Dear colleague,

The moir\'e period of a twisted and mismatched bilayer follows from one requirement: the local stacking must repeat. I derive the period below for two rigid triangular lattices, then its orientation, its consequences for translational symmetry, and the way back from a period you measure to the twist angle. A model of graphene on hBN supplies the numbers at the end.

\section*{Premises and conventions}

Both layers are flat, rigid and unstrained. I write a vector $(x,y)$ of the plane as the complex number $z=x+iy$, so that the scalar product of $g$ and $z$ is $g\cdot z=\mathrm{Re}(\bar g z)$. A bar denotes complex conjugation, and angles count positive anticlockwise. Layer 1 has the translation lattice
\begin{equation}
\Lambda=\{a(m+n\omega):\ m,n\ \mathrm{integers}\},\qquad \omega=e^{i\pi/3},
\label{lattice}
\end{equation}
with lattice constant $a$. Layer 2 has the lattice $s\Lambda$, where
\begin{equation}
s=(1+\delta)e^{i\theta},\qquad \delta>-1,\qquad s\neq 1 .
\label{s}
\end{equation}
Its lattice constant is therefore $(1+\delta)a$, and it is turned by $\theta$ against layer 1. Since $\omega\Lambda=\Lambda$, the angles $\theta$ and $\theta+\pi/3$ describe the same layer 2. I fix the label by $|\theta|\le\pi/6$.

Reciprocal vectors include the factor $2\pi$: the reciprocal lattice $\Lambda^*$ contains every $g$ for which $g\cdot t$ is an integer multiple of $2\pi$ for all $t$ in $\Lambda$. The basis dual to $a_1=a$ and $a_2=a\omega$ is
\begin{equation}
b_1=\frac{4\pi}{\sqrt3\,a}\,e^{-i\pi/6},\qquad
b_2=\frac{4\pi}{\sqrt3\,a}\,e^{i\pi/2}.
\label{b}
\end{equation}
Indeed $b_1\cdot a_1=(4\pi/\sqrt3)\cos(\pi/6)=2\pi$ and $b_1\cdot a_2=(4\pi/\sqrt3)\cos(\pi/2)=0$, and $b_2$ is checked in the same way.

For layer 2, the vector that corresponds to $g$ is
\begin{equation}
g'=\frac{g}{\bar s}=\frac{e^{i\theta}}{1+\delta}\,g ,
\label{gprime}
\end{equation}
because $g'\cdot(st)=\mathrm{Re}(\bar g s^{-1}st)=g\cdot t$. The reciprocal vector turns with the layer and shrinks when the layer expands.

\section*{The stacking and its reciprocal vectors}

The site $z=st$ of layer 2 has the partner $t=z/s$ in layer 1. Their separation is $z-z/s$. I extend this linear function to every point of the plane and call it the registry:
\begin{equation}
d(z)=\left(1-\frac1s\right)z .
\label{registry}
\end{equation}
Adding a vector of $\Lambda$ to $d$ merely selects another partner in layer 1, so the local stacking depends on $d$ modulo $\Lambda$. The moir\'e lattice $M$ is defined as the set of translations that leave the registry unchanged modulo $\Lambda$.

A rigid shift of layer 2 by $c$ replaces $z/s$ by $(z-c)/s$ and adds the constant $c/s$ to $d$. It displaces the pattern and leaves $M$ unchanged.

Now let $v(d)$ be any local property set by the stacking, for example a potential. It has the periodicity of $\Lambda$, and I assume that its Fourier coefficients $v_g$ are absolutely summable. Then
\begin{equation}
V(z)=v(d(z))=\sum_{g\in\Lambda^*}v_g\,e^{i g\cdot d(z)} .
\label{fourier}
\end{equation}
The phase can be rewritten with the rule for the scalar product:
\begin{equation}
g\cdot d(z)=\mathrm{Re}\left[\bar g\left(1-\frac1s\right)z\right]
=\left(g-\frac{g}{\bar s}\right)\cdot z=(g-g')\cdot z .
\label{phase}
\end{equation}
The wave vectors of the pattern are thus differences of corresponding layer vectors. Their basis is
\begin{equation}
G_j=b_j-b_j'=\left(1-\frac{1}{\bar s}\right)b_j,\qquad j=1,2 .
\label{G}
\end{equation}

These $G_j$ generate the reciprocal lattice of $M$. To see this, take a translation $T$. By (\ref{phase}), $G_j\cdot T=b_j\cdot d(T)$. Both products are integer multiples of $2\pi$ exactly when $d(T)$ lies in $\Lambda$, which is the condition for $T$ to belong to $M$.

A selection rule follows. In an average over the infinite plane, $V$ connects the plane waves $e^{ik\cdot z}$ and $e^{ik'\cdot z}$ only if $k'-k$ is an integer combination of $G_1$ and $G_2$, since every other term of (\ref{fourier}) averages to zero.

\section*{The period}

Equation (\ref{G}) multiplies both basis vectors by the same complex number. This turns and scales the reciprocal lattice without changing its shape, so $M$ is again triangular and has one lattice constant $L$. The relation between the length of a shortest reciprocal vector and the lattice constant is that of (\ref{b}):
\begin{equation}
L=\frac{4\pi}{\sqrt3\,|G_1|}=\frac{a}{|1-1/\bar s|} .
\label{LG}
\end{equation}

The squared modulus is
\begin{eqnarray}
\left|1-\frac1{\bar s}\right|^2
&=&1-\frac{2\cos\theta}{1+\delta}+\frac1{(1+\delta)^2}\nonumber\\
&=&\frac{(1+\delta)^2+1-2(1+\delta)\cos\theta}{(1+\delta)^2} .
\label{modulus}
\end{eqnarray}
In the numerator, $(1+\delta)^2+1=\delta^2+2(1+\delta)$. Collecting the terms with $2(1+\delta)$ gives
\begin{equation}
\left|1-\frac1{\bar s}\right|^2
=\frac{\delta^2+2(1+\delta)(1-\cos\theta)}{(1+\delta)^2},
\label{collected}
\end{equation}
and with (\ref{LG}) the period is
\begin{equation}
L=\frac{(1+\delta)\,a}{\sqrt{2(1+\delta)(1-\cos\theta)+\delta^2}} .
\label{L}
\end{equation}

The label $|\theta|\le\pi/6$ matters here. Replacing $\theta$ by $\theta+n\pi/3$ leaves layer 2 unchanged but pairs its sites with other partners. Among these choices, the angle nearest zero has the largest cosine, hence the smallest denominator and the longest period.

Two limits separate the causes of the pattern. For equal lattice constants, $1-\cos\theta=2\sin^2(\theta/2)$ gives
\begin{equation}
L(\delta=0)=\frac{a}{2\,|\sin(\theta/2)|} .
\label{twist}
\end{equation}
For aligned layers,
\begin{equation}
L(\theta=0)=\frac{(1+\delta)\,a}{|\delta|},
\label{aligned}
\end{equation}
which is $a/|\delta|$ times the factor $1+\delta$ and approaches $a/|\delta|$ in relative terms as $\delta\to0$.

\section*{Orientation, and the way back to the angle}

The condition $d(T)\in\Lambda$ gives the real-space vectors directly:
\begin{equation}
L_j=\frac{a_j}{1-1/s}=\frac{s}{s-1}\,a_j .
\label{Lj}
\end{equation}
Multiplying numerator and denominator by $\bar s-1$ turns the factor into
\begin{equation}
\frac{s}{s-1}=\frac{(1+\delta)^2-s}{|s-1|^2}
=\frac{(1+\delta)\left(1+\delta-e^{i\theta}\right)}{|s-1|^2} .
\label{factor}
\end{equation}
For $\delta>0$ its real part is positive. The angle $\varphi$ from $a_1$ to $L_1$ therefore lies between $-\pi/2$ and $\pi/2$ and obeys
\begin{equation}
\tan\varphi=-\frac{\sin\theta}{1+\delta-\cos\theta} .
\label{phi}
\end{equation}
For $\delta>0$ and $\theta\neq0$, $\varphi$ thus has the opposite sign to $\theta$. Because $M$ has sixfold symmetry, an image of it determines $\varphi$ modulo $\pi/3$ if the direction of $a_1$ in the image is known.

If you know $a$ and $\delta$, squaring (\ref{L}) and solving for the angle gives
\begin{equation}
\sin^2\frac{\theta}{2}=\frac{1}{4(1+\delta)}
\left[\frac{(1+\delta)^2a^2}{L^2}-\delta^2\right].
\label{inverse}
\end{equation}
This yields $|\theta|$, since $L$ is even in $\theta$. The sensitivity of the period is the derivative of (\ref{L}):
\begin{equation}
\frac{\partial L}{\partial\theta}=-\frac{L^3\sin\theta}{(1+\delta)\,a^2} .
\label{slope}
\end{equation}
The period falls steadily as the twist grows from zero to $\pi/6$. At $\theta=0$ and $\delta\neq0$ the slope vanishes, so a small misalignment does not change $L$ to first order. The orientation does respond to first order. For $\delta>0$, equation (\ref{phi}) gives
\begin{equation}
\left.\frac{\partial\varphi}{\partial\theta}\right|_{\theta=0}=-\frac1\delta .
\label{magnify}
\end{equation}
Near alignment, then, the direction of the pattern relative to $a_1$ is the quantity from which to read a small twist.

\section*{Which moir\'e translations are exact?}

A repeated registry need not be a repeated arrangement of atoms. An exact translation of the bilayer must belong to both layer lattices, so the exact translation group is $\Lambda\cap s\Lambda$. I claim that
\begin{equation}
\Lambda\cap s\Lambda=M\cap\Lambda .
\label{exact}
\end{equation}
Suppose first that $T$ lies in $\Lambda$ and in $s\Lambda$. Then $T$ and $T/s$ both lie in $\Lambda$, and so does their difference $d(T)$. Hence $T$ belongs to $M$. Conversely, suppose that $T$ belongs to $M$ and to $\Lambda$. Then $T/s=T-d(T)$ is a difference of two vectors of $\Lambda$, so $T$ lies in $s\Lambda$.

Every exact translation is thus a moir\'e translation, while a moir\'e translation is exact when it ends on a lattice point of layer 1. If $M\cap\Lambda$ contains only zero, the bilayer has no exact translation, although its registry is periodic with period $L$.

For aligned layers with $1/\delta=N$ a positive integer, (\ref{Lj}) gives $L_j=(N+1)a_j$. This lies in $\Lambda$, so the whole moir\'e lattice is then exact: $N+1$ cells of layer 1 span the same length as $N$ cells of layer 2.

\section*{Graphene on hBN from 0 to 3 degrees}

Let layer 1 stand for graphene and layer 2 for hBN. I assume the round values $a=0.25$ nm and $\delta=0.02$, so the results below belong to this model. Equations (\ref{L}) and (\ref{phi}) give:

\begin{center}
\begin{tabular}{ccc}
\hline
$\theta$ (degrees) & $L$ (nm) & $-\varphi$ (degrees)\\
\hline
0 & 12.8 & 0\\
0.5 & 11.7 & 23.5\\
1 & 9.57 & 40.9\\
2 & 6.29 & 59.4\\
3 & 4.51 & 67.8\\
\hline
\end{tabular}
\end{center}

The aligned period equals 51 lattice constants of layer 1 and 50 of layer 2, so at zero twist the moir\'e lattice of the model is an exact translation lattice. Over the full range of angles the period shrinks by a factor of 2.83.

The two terms under the root in (\ref{L}) are equal at
\begin{equation}
\theta_c=2\arcsin\frac{\delta}{2\sqrt{1+\delta}},
\label{cross}
\end{equation}
which is 1.13 degrees here. At this angle the period has fallen from its aligned value by the factor $\sqrt2$, to 9.02 nm. Below $\theta_c$ the mismatch term is the larger of the two, and above it the twist term is.

The period $L$ from (\ref{L}) is plotted below against the twist angle on logarithmic axes, for $a=0.25$ nm and $\delta=0.02$, together with the limits (\ref{twist}) and (\ref{aligned}). Well below $\theta_c$ it stays near the aligned value, and well above $\theta_c$ it runs close to the curve for equal lattice constants.

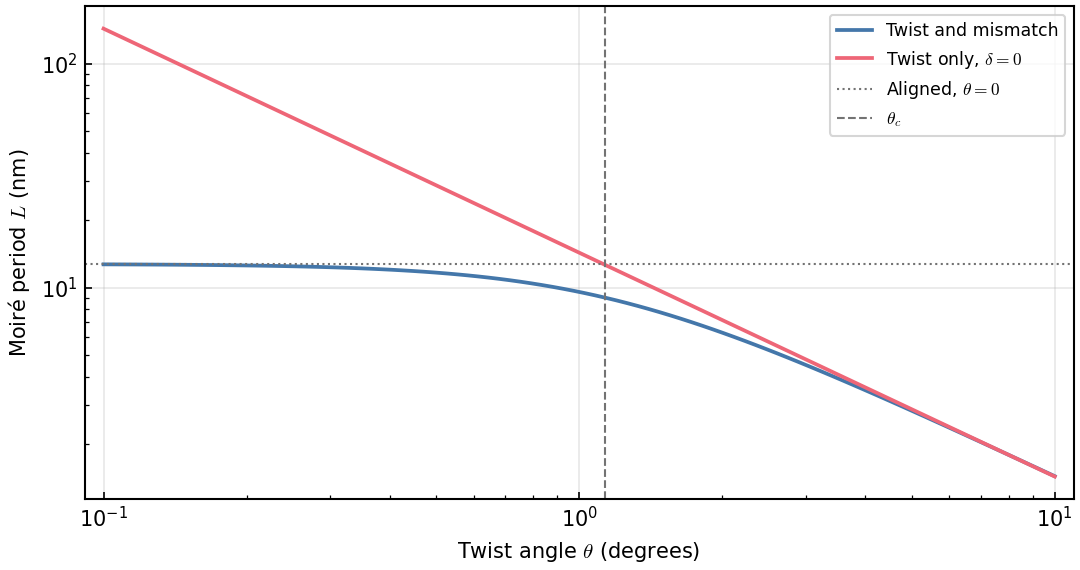

